Bounds on the interstitial fraction of dopant diffusion: comments on the steps

THE CLAIM

A dopant diffuses with the help of self-interstitials (I) and vacancies (V). Let f_I be the interstitial share of its diffusivity at point-defect equilibrium. Let r be its diffusivity under point-defect injection, divided by its equilibrium diffusivity at the same temperature. For r < 1,

vacancy injection: f_I ≥ 1 − r,
interstitial injection: f_I ≤ r.

Neither bound assumes that interstitials and vacancies are in recombination equilibrium with each other.

COMMENT 1. On “the dopant has a diffusivity D”

Five premises give D a meaning while the defect concentrations vary in depth x and time t.

(a) Dopant A moves as a mobile complex AI or AV. The symbol AI covers both a dopant–interstitial pair and an interstitial dopant atom formed by A + I ⇌ AI.
(b) These reactions are in local equilibrium.
(c) The complexes hold so small a part of the dopant that the total concentration C may replace the substitutional one.
(d) The Fermi level stays at its intrinsic position, so that there is no internal electric field and every charge state keeps a fixed share of its species.
(e) The temperature is uniform and constant.

Premise (b) concerns reactions between a dopant and a defect. It says nothing about the reaction I + V ⇌ 0, which is a separate process with its own rate.

The law of mass action gives

C_AI = K_I C C_I and C_AV = K_V C C_V.

By (d) and (e), K_I and K_V are constants even when C_I, C_V and the complexes are sums over charge states. With complex diffusivities d_I and d_V, averaged over the same fixed charge-state shares, Fick's law for the two mobile species gives the dopant flux

J = −d_I ∂C_AI/∂x − d_V ∂C_AV/∂x = −∂(D C)/∂x, (1)

D = d_I K_I C_I + d_V K_V C_V. (2)

In (1) the diffusivity stands inside the derivative. This follows from the complexes being the species that obey Fick's law, and Comment 3 makes use of it.

COMMENT 2. On “D/D* = f_I s_I + (1 − f_I) s_V”

An asterisk marks point-defect equilibrium at the same temperature and Fermi level. Define the supersaturations

s_I = C_I/C_I* and s_V = C_V/C_V*.

Both are nonnegative, because they are ratios of a concentration to a positive concentration. At equilibrium (2) becomes

D* = d_I K_I C_I* + d_V K_V C_V*.

The interstitial fraction is defined by

f_I = d_I K_I C_I*/D*.

The vacancy term then has the share 1 − f_I, and both shares lie between 0 and 1. Insert C_I = s_I C_I* and C_V = s_V C_V* in (2) and divide by D*:

D/D* = f_I s_I + (1 − f_I) s_V. (3)

The fraction f_I contains equilibrium concentrations. It is therefore the same number in the reference sample and in the injected sample, at every depth and time.

COMMENT 3. On “r is measured”

Equation (3) is local and instantaneous, whereas a profile records the history of a whole anneal. The link is the variance of the profile.

Let a buried dopant layer contain N atoms per area. Suppose that C and the derivative ∂(D C)/∂x vanish at both ends of the region considered, throughout the anneal. Conservation of dopant with (1) gives

∂C/∂t = ∂²(D C)/∂x². (4)

Integrate (4) over x. The right side is the difference of ∂(D C)/∂x between the ends, which is zero, so N is constant.

Multiply (4) by x and integrate by parts:

d/dt ∫ x C dx = [x ∂(D C)/∂x] − ∫ ∂(D C)/∂x dx = 0 − [D C] = 0.

The mean depth therefore stays fixed, even if D depends on depth.

Multiply (4) by x² and integrate by parts twice:

d/dt ∫ x² C dx = [x² ∂(D C)/∂x] − [2x D C] + 2 ∫ D C dx = 2 ∫ D C dx.

The variance σ² is the second moment divided by N, minus the square of the mean depth. Since N and the mean are constant,

dσ²/dt = (2/N) ∫ D C dx. (5)

For any quantity q(x, t), let ⟨q⟩ be its average over the dopant and over the anneal time t_a:

⟨q⟩ = (1/(N t_a)) ∫ dt ∫ q C dx.

The integral of (5) over the anneal is σ² − σ₀² = 2⟨D⟩t_a, where σ₀ belongs to the starting profile. A reference sample with the same starting profile, annealed for the same time at point-defect equilibrium, has σ_ref² − σ₀² = 2D* t_a. Hence

r = ⟨D⟩/D* = (σ² − σ₀²)/(σ_ref² − σ₀²). (6)

Now average (3). Because f_I is constant, it passes through the average:

r = f_I S_I + (1 − f_I) S_V, with S_I = ⟨s_I⟩ and S_V = ⟨s_V⟩. (7)

The averaged equation has the form of the local one. No uniform or steady supersaturation was needed.

COMMENT 4. On “vacancy injection gives f_I ≥ 1 − r”

Vacancy injection enters as the premise S_V ≥ 1. It is fulfilled if s_V ≥ 1 wherever and whenever dopant is present, and also if the average alone satisfies it. For the interstitials, S_I ≥ 0 suffices.

In (7), drop the nonnegative term f_I S_I. Then replace S_V by its lower limit, which is allowed because its coefficient 1 − f_I is nonnegative:

r ≥ (1 − f_I) S_V ≥ 1 − f_I.

Rearranged, this is

f_I ≥ 1 − r. (8)

In words, the vacancy part of the diffusivity has not fallen below its equilibrium value. The equilibrium vacancy part therefore fits inside what is left of the diffusivity, and the rest must have been carried by interstitials at equilibrium.

COMMENT 5. On “interstitial injection gives f_I ≤ r”

The premise is now S_I ≥ 1, together with S_V ≥ 0. Drop the vacancy term in (7):

r ≥ f_I S_I ≥ f_I. (9)

The two results are mirror images. Exchanging I and V turns f_I into 1 − f_I, and (8) becomes 1 − f_I ≥ 1 − r, which is (9).

Suppose the same dopant is studied in both ways at the same temperature and Fermi level, with ratios r_V under vacancy injection and r_I under interstitial injection. Then

1 − r_V ≤ f_I ≤ r_I.

Such an interval exists if r_V + r_I ≥ 1. A pair of ratios with a smaller sum contradicts at least one premise.

COMMENT 6. On “can the bound be improved?”

From the same premises it cannot. Take 0 < r < 1 and any f_I from 1 − r to 1. Choose constant supersaturations

s_V = 1 and s_I = (r − 1 + f_I)/f_I.

The numerator is nonnegative because f_I ≥ 1 − r, so s_I is admissible. Insertion in (3) gives

(r − 1 + f_I) + (1 − f_I) = r.

Every f_I in this range thus reproduces the ratio r, and (8) is the best lower bound. The end point f_I = 1 − r belongs to s_I = 0.

An additional premise S_I ≤ 1, that vacancy injection does not raise the interstitial concentration, does not help. The value chosen above satisfies it already, since r − 1 + f_I ≤ f_I for r ≤ 1.

For interstitial injection, take any f_I from 0 to r and set s_I = 1, s_V = (r − f_I)/(1 − f_I). Equation (3) again gives r, so (9) is the best upper bound.

What does improve (8) is a better floor for the vacancies. If S_V ≥ v is known for some v > 0, the steps of Comment 4 give r ≥ (1 − f_I)v, hence f_I ≥ 1 − r/v. This floor rises with v.

COMMENT 7. On “r < 1”

For r ≥ 1 the choice s_I = s_V = r satisfies (3) for every f_I between 0 and 1, because the two shares add to 1. It also satisfies the premises of both kinds of injection. An enhanced diffusivity therefore sets no bound on f_I under these premises.

The same choice with r < 1 shows why the kind of injection must be known. If both defects could be depleted to s_I = s_V = r, retarded diffusion would be compatible with every f_I. The premise S_V ≥ 1 excludes this case, and (8) rests on that exclusion.

COMMENT 8. On “interstitial fraction”

The number bounded by (8) is the interstitial share at equilibrium. The share during injection is a different quantity:

φ_I = f_I S_I/r = 1 − (1 − f_I) S_V/r.

In the limiting case of Comment 6, with S_I = 0, the equilibrium share is 1 − r while φ_I = 0: all transport during injection goes through vacancies. At f_I = 1 the vacancy term vanishes and φ_I = 1. A lower bound on f_I is thus no lower bound on φ_I other than zero.

COMMENT 9. On “without recombination equilibrium”

Let interstitials and vacancies recombine at the net rate k(C_I C_V − C_I* C_V*), with k > 0. Setting this rate to zero gives

s_I s_V = 1. (10)

Equation (10) is an extra premise, which (8) and (9) do not use. Its effect under vacancy injection can be worked out.

If (10) holds at every depth and time, the Cauchy–Schwarz inequality for the average gives

1 = ⟨√(s_I s_V)⟩² ≤ ⟨s_I⟩⟨s_V⟩ = S_I S_V.

Hence S_I ≥ 1/S_V. Write S for S_V and f for f_I. Equation (7) becomes the inequality

r ≥ f/S + (1 − f)S. (11)

Subtract 1 from both sides and factor the right side:

r − 1 ≥ (S − 1)[(1 − f) − f/S].

The left side is negative for r < 1, and S − 1 ≥ 0. The bracket must then be negative, so f > (1 − f)S ≥ 1 − f, which means f > 1/2.

The arithmetic–geometric mean inequality, applied to (11), gives r ≥ 2√(f(1 − f)). Both sides are nonnegative, so squaring preserves the order:

r² ≥ 4f(1 − f) = 1 − (2f − 1)².

With f > 1/2, the root to be taken is the positive one:

f_I ≥ ½[1 + √(1 − r²)]. (12)

For 0 < r < 1, 1 − r² = (1 − r)(1 + r) exceeds (1 − r)², so the root exceeds 1 − r. The right side of (12) therefore exceeds 1 − r/2 and lies above the bound (8) by more than r/2. This difference is what the premise (10) contributes. If (10) is not established, (8) is the bound that remains.

How much does recombination equilibrium raise the floor on f_I at a given retardation? The plot shows the bounds (8) and (12) against the ratio r under vacancy injection. Both floors are close to 1 for small r, but as r approaches 1 the floor (8) falls linearly to 0, whereas (12) falls only to 1/2.

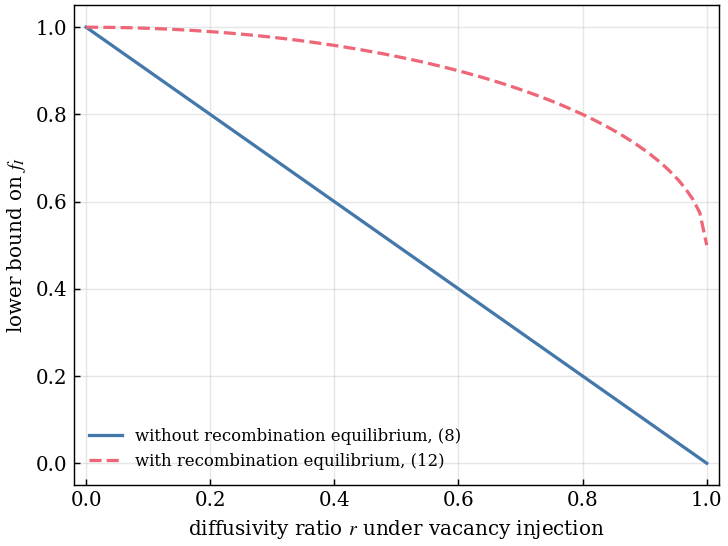

COMMENT 10. On “there are two mechanisms”

Suppose a third mechanism, independent of point defects, adds a constant D_x to the diffusivity. Let its equilibrium share be f_x, so that f_I + f_V + f_x = 1. Then

r = f_I S_I + f_V S_V + f_x.

Under vacancy injection, r ≥ f_V + f_x = 1 − f_I. Under interstitial injection, r ≥ f_I + f_x ≥ f_I. Both bounds keep their form.

COMMENT 11. On “the ratio has an error”

Write a, b and c for the variances of the starting, injected and reference profiles, with a < b < c. Then r = (b − a)/(c − a), and

∂r/∂b = 1/(c − a) > 0,
∂r/∂c = −(b − a)/(c − a)² < 0,
∂r/∂a = (b − c)/(c − a)² < 0.

If each standard deviation is known to within ±δ and the order a < b < c holds throughout these limits, the largest possible ratio is

r_max = [(σ + δ)² − (σ₀ − δ)²]/[(σ_ref − δ)² − (σ₀ − δ)²]. (13)

The floor 1 − r falls as r rises. The value 1 − r_max is therefore a lower bound on f_I for every set of true widths within the error limits.

COMMENT 12. Numerical illustration: boron in silicon under a nitrided surface

Consider a model of a buried boron layer in silicon at 1100 °C. The bare surface of one sample is nitrided, and this is assumed to inject vacancies, so that S_V ≥ 1 at the boron layer. A second sample with the same starting profile is annealed at point-defect equilibrium. Both anneals last 600 s. Premises (a) to (e) and the end conditions of Comment 3 are assumed to hold.

The following standard deviations are made-up readings:

starting profile: σ₀ = 40 nm
reference anneal: σ_ref = 140 nm
nitridation anneal: σ = 85 nm
error limit of each: δ = 2 nm

The reference sample gives D* = (σ_ref² − σ₀²)/(2t_a) = 1.50 × 10⁻¹³ cm²/s. Equation (6) gives

r = 0.3125.

Nitridation thus retards the model's boron diffusion, and (8) yields

f_I ≥ 1 − r = 0.6875.

With the error limits, (13) gives r_max = 0.3480, and the floor becomes

f_I ≥ 1 − r_max = 0.6520, rounded to the figures shown.

More than half of the model's equilibrium boron diffusion therefore goes through interstitials, whatever the interstitial concentration was during nitridation. If recombination equilibrium (10) were added as a premise, (12) with r_max would raise the floor to 0.9687. These values follow from the made-up readings and belong to the model.